# Reading resist lean from unequal edge variances

A resist line that leans in the rinse liquid moves sideways at its top, and so does a line that was exposed out of register. The mean top position gives the sum of the two shifts. The variances of the left and right edges separate them, provided that the lean depends on linewidth in a known way. The exercise below uses this to recover a lean, a registration shift and a liquid load from edge statistics.

## The data

The values are made for this exercise. They stand for the output of a stochastic simulation of development and rinse, in which the top edges of 2000 separate lines are recorded while the liquid load acts. Each line is uniform along its length, and its width differs from that of the other lines. Positions increase to the right and are measured from the design centre of each line. Standard deviations use the divisor $N-1$. All lengths in the table are rounded to 0.01 nm.

| Quantity | Symbol | Value (nm) |
|---|---|---|
| Standard deviation of left edge | $s_L$ | 0.93 |
| Standard deviation of right edge | $s_R$ | 0.60 |
| Standard deviation of width | $s_w$ | 0.81 |
| Standard deviation of centre | $s_c$ | 0.67 |
| Mean width | $\bar w$ | 16.12 |
| Mean centre | $\bar c$ | 3.14 |

The line height is $h$ = 40 nm. The plane-strain modulus of the wet resist, $E'$ = 2 GPa, is an assumed parameter of the model.

**Wanted:** the lean $\delta$ of a line of mean width, the registration shift $t$ common to all lines, the placement scatter $\sigma_u$ that is unrelated to width, the net lateral pressure $p$ on a line, and the standard errors of these quantities.

## The edge variance sum rule

For one line with left edge $x_L$ and right edge $x_R$, define the centre and the width by

$$c=\frac{x_L+x_R}{2},\qquad w=x_R-x_L .$$

Then $x_L=c-w/2$ and $x_R=c+w/2$. The variance of a sum gives

$$\mathrm{Var}(x_L)=\mathrm{Var}(c)+\tfrac14\mathrm{Var}(w)-\mathrm{Cov}(c,w),$$

$$\mathrm{Var}(x_R)=\mathrm{Var}(c)+\tfrac14\mathrm{Var}(w)+\mathrm{Cov}(c,w).$$

Adding and subtracting these lines yields

$$\mathrm{Var}(x_L)+\mathrm{Var}(x_R)=2\,\mathrm{Var}(c)+\tfrac12\mathrm{Var}(w),$$

$$\mathrm{Var}(x_R)-\mathrm{Var}(x_L)=2\,\mathrm{Cov}(c,w).$$

No distribution was assumed. The same algebra holds for sample variances and covariances, provided that all are taken over the same lines with the same divisor. Unequal edge variances therefore mean that centre and width are correlated in the sample.

The sum serves as a check of the table. It predicts

$$s_c=\sqrt{\tfrac12(s_L^2+s_R^2)-\tfrac14 s_w^2},$$

which is 0.6696 nm. The listed value is 0.67 nm. To first order, rounding can move the prediction by at most

$$\frac{g}{2}\,\frac{s_L+s_R+s_w/2}{2s_c},$$

where $g$ is the rounding step, and it can move the listed value by $g/2$. The two values agree within the sum of these bounds.

The difference gives $\mathrm{Cov}(c,w)$ = −0.252 nm². The covariance is negative: wide lines have their centres further to the left than narrow ones.

## How lean ties the centre to the width

Treat a line as an elastic wall clamped at its foot, with a rectangular cross-section of width $w$ and height $h$. Let a net pressure $p$, positive to the right, act uniformly over its height. Four premises fix the model:

- The wall deforms by bending alone, with small slopes.
- The pressure is the same for all lines and does not depend on their widths.
- To first order in the slope, both top edges shift by the deflection of the midline.
- Apart from the lean, nothing ties the centre to the width.

Per unit length of line, the bending moment at height $z$ is $p(h-z)^2/2$. The bending stiffness is

$$D=E'\int_{-w/2}^{w/2}x^2\,dx=\frac{E'w^3}{12}.$$

A curvature at height $z$ displaces the top by that curvature times the remaining height $h-z$. Summing over the wall gives the top deflection

$$y(w)=\int_0^h\frac{p(h-z)^3}{2D}\,dz=\frac{ph^4}{8D}=\frac{3ph^4}{2E'w^3}.$$

The lean varies as $w^{-3}$. Write $\delta=y(\bar w)$ and expand to first order about the mean width:

$$y(w)\approx\delta-\frac{3\delta}{\bar w}(w-\bar w).$$

The centre of line $i$ is then

$$c_i=t+\delta+\beta(w_i-\bar w)+u_i,\qquad \beta=-\frac{3\delta}{\bar w},$$

where the $u_i$ are independent placement errors with zero mean and variance $\sigma_u^2$, independent of the widths.

The edges respond to width with different slopes. The left edge moves by $\beta-\tfrac12$ per unit of width and the right edge by $\beta+\tfrac12$. In the population,

$$\mathrm{Var}(x_L)=\sigma_u^2+\left(\beta-\tfrac12\right)^2\sigma_w^2,\qquad
\mathrm{Var}(x_R)=\sigma_u^2+\left(\beta+\tfrac12\right)^2\sigma_w^2 .$$

For a lean to the right, $\beta$ is negative. When such a line is narrower than the mean, its left edge moves right because the line is narrow and again because it leans more. At the right edge the two movements oppose each other. The edge on the side away from the lean thus has the larger variance.

## Solving for the parameters

**Slope.** The least-squares slope of centre against width is the sample covariance divided by the sample variance of the width. With the difference rule,

$$\hat\beta=\frac{s_R^2-s_L^2}{2s_w^2}.$$

The data give −0.385.

**Lean.** From $\beta=-3\delta/\bar w$,

$$\hat\delta=-\frac{\hat\beta\,\bar w}{3}=\frac{\bar w\,(s_L^2-s_R^2)}{6s_w^2},$$

which is 2.07 nm. The positive sign means a lean to the right.

**Registration shift.** Averaging the centre equation over the lines gives $\bar c=t+\delta+\bar u$. Since $\bar u$ has zero mean, the estimate is

$$\hat t=\bar c-\hat\delta,$$

or 1.07 nm. If the labels of the two edge variances were exchanged, $\hat\delta$ would change sign and the shift would come out as $\bar c+\hat\delta$, or 5.21 nm. The sum rule does not reveal such an exchange, because the sum is symmetric in the edges.

**Placement scatter.** The part of the centre variance carried by width is $\hat\beta^2s_w^2$. A straight-line fit uses two degrees of freedom, so the residual variance is

$$\hat\sigma_u^2=f\left[\tfrac12(s_L^2+s_R^2)-\tfrac14s_w^2-\hat\beta^2s_w^2\right],\qquad f=\frac{N-1}{N-2}.$$

This gives $\hat\sigma_u$ = 0.593 nm.

**Pressure.** Solving the deflection formula for the load gives

$$\hat p=\frac{2E'\bar w^3\hat\delta}{3h^4},$$

which is 4.51 MPa. This value is proportional to the assumed modulus. The lean and the registration shift do not contain the modulus.

## How data errors carry through

There are two sources of error: the finite number of lines and the rounding of the table.

### Finite number of lines

Keep the widths fixed at their sampled values and let the $u_i$ vary. Inserting the centre equation into the least-squares slope gives

$$\hat\beta-\beta=\frac{\sum_i(w_i-\bar w)u_i}{\sum_i(w_i-\bar w)^2}.$$

The $u_i$ are independent, so the variances of the terms add:

$$V_{\rm s}(\hat\beta)=\frac{\sigma_u^2}{(N-1)s_w^2}.$$

The width scatter is the signal here. A larger spread of widths lowers the error of the slope.

The slope error is uncorrelated with $\bar u$, because their covariance is proportional to $\sum_i(w_i-\bar w)=0$. The variance of $\bar u$, which is $\sigma_u^2/N$, therefore adds to that of $\hat\delta$ when the registration shift is formed.

### Rounding

Treat the rounding errors of the table entries as independent and uniform between $-g/2$ and $g/2$. Each has variance $g^2/12$. The derivatives of the slope are

$$\frac{\partial\hat\beta}{\partial s_L}=-\frac{s_L}{s_w^2},\qquad
\frac{\partial\hat\beta}{\partial s_R}=\frac{s_R}{s_w^2},\qquad
\frac{\partial\hat\beta}{\partial s_w}=-\frac{2\hat\beta}{s_w}.$$

To first order, their squares give

$$V_{\rm r}(\hat\beta)=\frac{g^2}{12}\left[\frac{s_L^2+s_R^2}{s_w^4}+\frac{4\hat\beta^2}{s_w^2}\right].$$

The standard error of the slope is 0.016 from the finite number of lines and 0.0056 from rounding. The first is the larger. Let $V(\hat\beta)=V_{\rm s}(\hat\beta)+V_{\rm r}(\hat\beta)$.

### Lean, shift and pressure

The lean contains the slope and the rounded mean width, so

$$V(\hat\delta)=\frac{\bar w^2}{9}V(\hat\beta)+\frac{\hat\beta^2}{9}\frac{g^2}{12}.$$

The registration shift adds the errors of the mean centre:

$$V(\hat t)=V(\hat\delta)+\frac{\sigma_u^2}{N}+\frac{g^2}{12}.$$

The pressure is proportional to $\hat\beta\,\bar w^4$. For fixed $h$ and $E'$, its relative variance is

$$\frac{V(\hat p)}{\hat p^2}=\frac{V(\hat\beta)}{\hat\beta^2}+\frac{16}{\bar w^2}\frac{g^2}{12}.$$

An error in the modulus is a separate matter: a relative change of $E'$ changes $\hat p$ by the same relative amount.

### Placement scatter

For this error, take the $u_i$ to be normally distributed. The residual variance then has relative variance $2/(N-2)$. A small relative change of a standard deviation is half that of the variance, so the sampling part of $V(\hat\sigma_u)$ is $\sigma_u^2/[2(N-2)]$.

For the rounding part, differentiate the bracket in the formula for $\hat\sigma_u^2$, including its dependence on the data through $\hat\beta$. The derivatives with respect to $s_L$, $s_R$ and $s_w$ are

$$s_L(1+2\hat\beta),\qquad s_R(1-2\hat\beta),\qquad s_w\left(2\hat\beta^2-\tfrac12\right).$$

Let $Q$ be the sum of their squares. Since $d\sigma_u=d(\sigma_u^2)/(2\sigma_u)$,

$$V(\hat\sigma_u)=\frac{\sigma_u^2}{2(N-2)}+\frac{f^2g^2Q}{48\,\sigma_u^2}.$$

In all these formulas the estimate $\hat\sigma_u$ takes the place of $\sigma_u$.

## The recovered parameters

| Parameter | Estimate | Standard error |
|---|---|---|
| Lean at mean width, $\delta$ | 2.07 nm | 0.09 nm |
| Registration shift, $t$ | 1.07 nm | 0.09 nm |
| Width-independent scatter, $\sigma_u$ | 0.593 nm | 0.010 nm |
| Net pressure, $p$, at the assumed modulus | 4.51 MPa | 0.20 MPa |

The lean is 22 standard errors away from zero. The errors of lean and registration shift are strongly linked: an overestimate of the lean lowers the shift by the same amount, since their sum is fixed by the mean centre.

How does the lean set the scatter of the two edges apart? The standard deviations of the edges in the linearised model are plotted against $\delta$ for a fixed placement scatter of 0.593 nm, width scatter of 0.81 nm and mean width of 16.12 nm, with the table values $s_L$ and $s_R$ marked at the recovered lean. The curves cross at zero lean and separate on either side, where the edge away from the lean always scatters more.

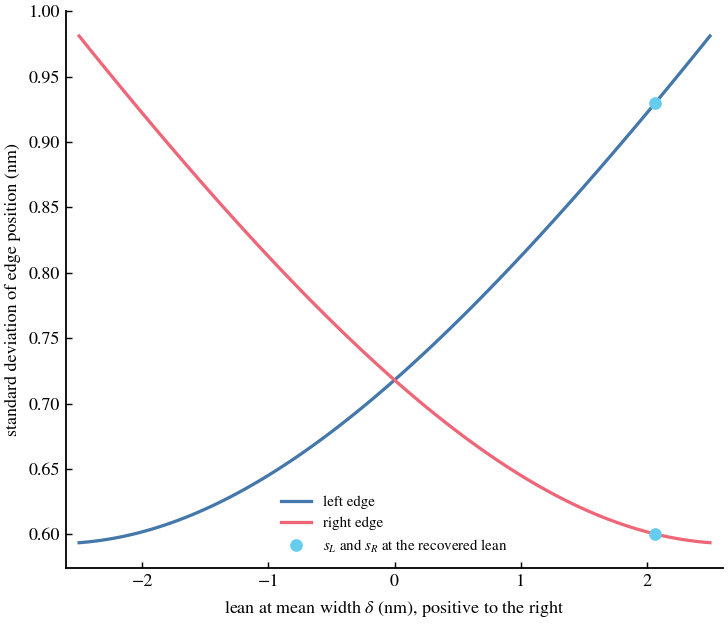

## Does the straight line suffice?

The lean law is a cube law, while the inference used its tangent. To find the resulting bias, let $w=\bar w(1+rz)$ with $r=s_w/\bar w$, where $z$ follows a standard normal distribution cut off at $\pm4$. The fitted slope exceeds the tangent slope in size by the factor

$$K=-\frac{\langle z(1+rz)^{-3}\rangle}{3r\langle z^2\rangle}.$$

The expansion $(1+x)^{-3}=1-3x+6x^2-10x^3+\dots$ and the normal moments $\langle z^2\rangle=1$, $\langle z^4\rangle=3$ give $K\approx1+10r^2$. Direct integration with the cut-off gives $K$ = 1.026.

The cube law thus lowers the inferred lean from $\hat\delta$ to $\hat\delta/K$, a change of 0.052 nm. The mean lean of all lines also differs from the lean at mean width, by the factor $M=\langle(1+rz)^{-3}\rangle$. The shift becomes $\bar c-M\hat\delta/K$, a rise of 0.021 nm. Both changes are smaller than the standard errors in the table.

## If edge extraction adds noise

The solution took the recorded edges as free of extraction noise. Suppose instead that each edge carries an independent reading error, with variances $m_L^2$ and $m_R^2$. The errors add $(m_R^2-m_L^2)/2$ to the covariance of centre and width, and $m_L^2+m_R^2$ to the variance of the width.

With equal noise $m$ on both edges, the variance difference keeps its expected value, but the width variance in the denominator is too large by $2m^2$. The corrected lean is

$$\hat\delta_m=\hat\delta\,\frac{s_w^2}{s_w^2-2m^2}.$$

For an assumed $m$ of 0.1 nm, it is 2.13 nm.

With unequal noise, a variance difference arises even for upright lines. It imitates a lean of

$$\delta_{\rm false}=-\frac{\bar w\,(m_R^2-m_L^2)}{6s_w^2},$$

where $s_w$ is the recorded width scatter. The sum rule still holds for the recorded edges. What changes is the cause of the correlation, which the rule by itself does not identify.

## Planning the next run

For a target relative error $\rho$ of the lean from the finite number of lines, the slope variance requires

$$N=1+\frac{\sigma_u^2}{\beta^2s_w^2\rho^2}.$$

With the recovered parameters and a target of 2 %, this is about 9050 lines. Halving $\rho$ multiplies $N-1$ by four.

Rounding the summary table leaves a relative slope error of 1.5 % that more lines do not reduce. It is proportional to the rounding step, so one further decimal in the table lowers it tenfold.